# Appendix: Yield of modular chips with spare modules and clustered faults

## Result and conventions

A chip carries $N$ identical modules. A module is good if it contains no fault. The mean number of faults per module is $m>0$, and $a>0$ is the shape parameter of the clustering. For an integer $j$ with $0\le j\le N$, let

$$Q_j=\left(1+\frac{jm}{a}\right)^{-a}.$$

Both derivations below show that the number $K$ of good modules has the distribution

$$P_M=\Pr(K=M)=\binom{N}{M}\sum_{k=0}^{N-M}(-1)^k\binom{N-M}{k}\,Q_{M+k},\qquad 0\le M\le N. \tag{1}$$

If the chip is sold when at least $R$ modules are good, its yield is

$$Y_R=\sum_{M=R}^{N}P_M. \tag{2}$$

Equation (2) rests on three premises: a fault disables the module that contains it and no other, a bad module can be switched off, and the circuits outside the modules are free of faults.

## Derivation 1: conditioning on a common fault level

**Premises.** All modules of one chip share a random fault level $G$. It follows a gamma distribution with mean 1 and variance $1/a$, whose density is

$$g(x)=\frac{a^a x^{a-1}e^{-ax}}{\Gamma(a)},\qquad x>0.$$

Given $G=x$, the fault counts of the $N$ modules are independent Poisson variables, each with mean $mx$.

**Step 1: fixed fault level.** Given $G=x$, a module is good with probability $e^{-mx}$, independently of the others. The number of good modules is therefore binomial:

$$\Pr(K=M\mid G=x)=\binom{N}{M}e^{-Mmx}\left(1-e^{-mx}\right)^{N-M}.$$

**Step 2: expansion.** The binomial theorem applied to the last factor gives

$$\Pr(K=M\mid G=x)=\binom{N}{M}\sum_{k=0}^{N-M}(-1)^k\binom{N-M}{k}e^{-(M+k)mx}.$$

The fault level now enters through plain exponentials.

**Step 3: average over the fault level.** For $s\ge 0$, the substitution $u=(a+s)x$ gives

$$\int_0^\infty g(x)\,e^{-sx}\,dx=\frac{a^a}{\Gamma(a)}\int_0^\infty x^{a-1}e^{-(a+s)x}\,dx=\left(\frac{a}{a+s}\right)^a=\left(1+\frac{s}{a}\right)^{-a}.$$

The sum over $k$ is finite, so it can be averaged term by term. With $s=(M+k)m$ each exponential becomes $Q_{M+k}$, and equation (1) follows.

## Derivation 2: placing a random number of faults

This route uses no fault level. It starts from the total number of faults on the chip and counts the modules that they leave empty.

**Premises.** The total number $T$ of faults in the $N$ modules has a negative binomial distribution with mean $\mu=Nm$ and shape $a$:

$$\Pr(T=t)=\frac{\Gamma(a+t)}{\Gamma(a)\,t!}\left(\frac{a}{a+\mu}\right)^a\left(\frac{\mu}{a+\mu}\right)^t,\qquad t=0,1,2,\dots$$

Given $T$, each fault falls into one of the $N$ modules with probability $1/N$ each, independently of the other faults.

**Step 1: a chosen set stays empty.** Take a set of $j$ modules. One fault misses the set with probability $1-j/N$, so $t$ faults all miss it with probability

$$\left(1-\frac{j}{N}\right)^t,$$

where $0^0=1$ covers the case $j=N$, $t=0$.

**Step 2: inclusion and exclusion.** Choose a set $A$ of $M$ modules. The event sought is that every module in $A$ is empty and every module outside $A$ holds at least one fault. For a given placement of the faults, let $u$ be the number of empty modules outside $A$. There are $\binom{u}{k}$ ways to select $k$ of them, and

$$\sum_{k=0}^{u}(-1)^k\binom{u}{k}=(1-1)^u=\begin{cases}1,&u=0,\\0,&u>0.\end{cases}$$

This alternating sum thus indicates that no module outside $A$ is empty. Multiply it by the indicator that $A$ is empty and average over the placements. A selection of $k$ modules outside $A$ then contributes the probability that $M+k$ specified modules are all empty. There are $\binom{N-M}{k}$ such selections, so the event has probability

$$\sum_{k=0}^{N-M}(-1)^k\binom{N-M}{k}\left(1-\frac{M+k}{N}\right)^t.$$

The events for different sets $A$ of size $M$ exclude one another, and there are $\binom{N}{M}$ of these sets. Hence

$$\Pr(K=M\mid T=t)=\binom{N}{M}\sum_{k=0}^{N-M}(-1)^k\binom{N-M}{k}\left(1-\frac{M+k}{N}\right)^t. \tag{3}$$

**Step 3: average over the total.** The binomial series

$$\sum_{t=0}^{\infty}\frac{\Gamma(a+t)}{\Gamma(a)\,t!}\,y^t=(1-y)^{-a},\qquad |y|<1,$$

with $y=z\mu/(a+\mu)$ and $0\le z\le 1$, gives the generating function of the total:

$$\sum_{t=0}^{\infty}\Pr(T=t)\,z^t=\left(\frac{a}{a+\mu-\mu z}\right)^a=\left(1+\frac{\mu(1-z)}{a}\right)^{-a}.$$

For $z=1-j/N$ one has $\mu(1-z)=Nm\,j/N=jm$, so the right-hand side is $Q_j$. Averaging equation (3) over $T$ term by term, with $j=M+k$, gives equation (1) again.

## The yield as a single sum

Insert equation (1) into equation (2) and write $j=M+k$. Since

$$\binom{N}{M}\binom{N-M}{j-M}=\binom{N}{j}\binom{j}{M},$$

the coefficient of $\binom{N}{j}Q_j$ is $\sum_{M=R}^{j}(-1)^{j-M}\binom{j}{M}$. For $R\ge 1$, define $b_M=(-1)^{j-M}\binom{j-1}{M-1}$. Pascal's rule turns each term of this sum into $b_M-b_{M+1}$. The sum telescopes to $b_R-b_{j+1}=b_R$, because $\binom{j-1}{j}=0$. Therefore

$$Y_R=\sum_{j=R}^{N}(-1)^{j-R}\binom{j-1}{R-1}\binom{N}{j}Q_j,\qquad 1\le R\le N. \tag{4}$$

## A 16-core server processor that needs 14 cores

Here $N=16$ and $R=14$, and the modules are the cores. The model takes an assumed mean of 0.1 faults per core and an assumed shape $a$ = 2. Equation (4) reduces to

$$Y_{14}=\binom{16}{14}Q_{14}-14\binom{16}{15}Q_{15}+\binom{15}{13}Q_{16}.$$

The table lists $Q_M$ and $P_M$. Its last column holds the limit of independent faults, $a\to\infty$ at fixed $m$. In that limit $Q_j\to e^{-jm}$, and equation (1) becomes the binomial distribution with success probability $e^{-m}$.

| Good cores $M$ | $Q_M$ | $P_M$, clustered | $P_M$, independent |
|---|---|---|---|
| 14 | 0.346021 | 0.192 | 0.268 |
| 15 | 0.326531 | 0.286 | 0.340 |
| 16 | 0.308642 | 0.309 | 0.202 |
| Yield, at least 14 | | 0.787 | 0.810 |

If all 16 cores were required, the yield would be the entry for $M=16$. Permission to lose two cores raises the clustered yield from 0.309 to 0.787.

For these parameters clustering acts in opposite directions on the two products. It raises the probability that all 16 cores are good from 0.202 to 0.309, but it lowers the yield of the 14-core product from 0.810 to 0.787. The gain from the two spare cores is thus smaller with clustered faults: 0.478 against 0.608 for independent faults.

Clustered faults are compared with independent ones in the plot of the yields of both products against $m$, with $N=16$ and, for the clustered faults, $a$ = 2 held fixed. Clustering raises the yield of the 16-core product over the whole range $m>0$ shown. For the 14-core product it lowers the yield at small $m$ and raises it once $m$ exceeds about 0.124.

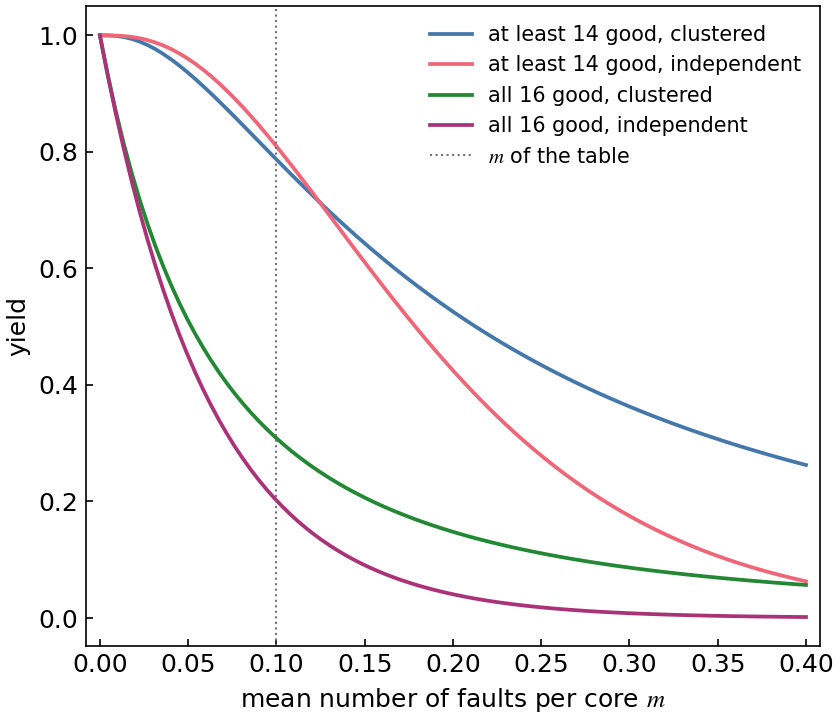

## What each route assumes

**Derivation 1** assumes a fault level common to all modules of a chip, independence of the modules once that level is fixed, and a gamma distribution of the level. The Poisson law enters through the probability $e^{-mx}$ of zero faults alone. The distribution of the nonzero counts can therefore be changed without altering equation (1), provided that this probability and the conditional independence remain. If the level has another distribution on $x\ge0$, Steps 1 and 2 stand, and $Q_j$ becomes the average of $e^{-jmG}$ over that distribution.

**Derivation 2** assumes a negative binomial total and independent placement of the faults with equal probabilities. It needs neither a fault level nor Poisson counts in the single modules. If the total has another distribution, equation (3) stands, and $Q_j$ becomes the generating function of that total at $z=1-j/N$.

**Relation between the premises.** The full premises of Derivation 1 imply those of Derivation 2. Given $G=x$, the total of $N$ independent Poisson counts is Poisson with mean $\mu x$. Given also $T=t$, the faults are distributed over the modules with equal probabilities $1/N$, whatever the value of $x$. Averaging the total over $G$ gives

$$\int_0^\infty g(x)\,\frac{e^{-\mu x}(\mu x)^t}{t!}\,dx=\frac{\Gamma(a+t)}{\Gamma(a)\,t!}\,\frac{a^a\mu^t}{(a+\mu)^{a+t}},$$

which is the negative binomial distribution assumed in Derivation 2. The two sets of premises therefore give the same joint distribution of the module counts.

**Shared premises.** Both routes take the modules to be alike: Derivation 1 through the common mean $m$, Derivation 2 through the common probability $1/N$. This likeness makes the probability that $j$ specified modules are good depend on $j$ and not on which modules are specified, so that binomial coefficients can count the sets in equation (1).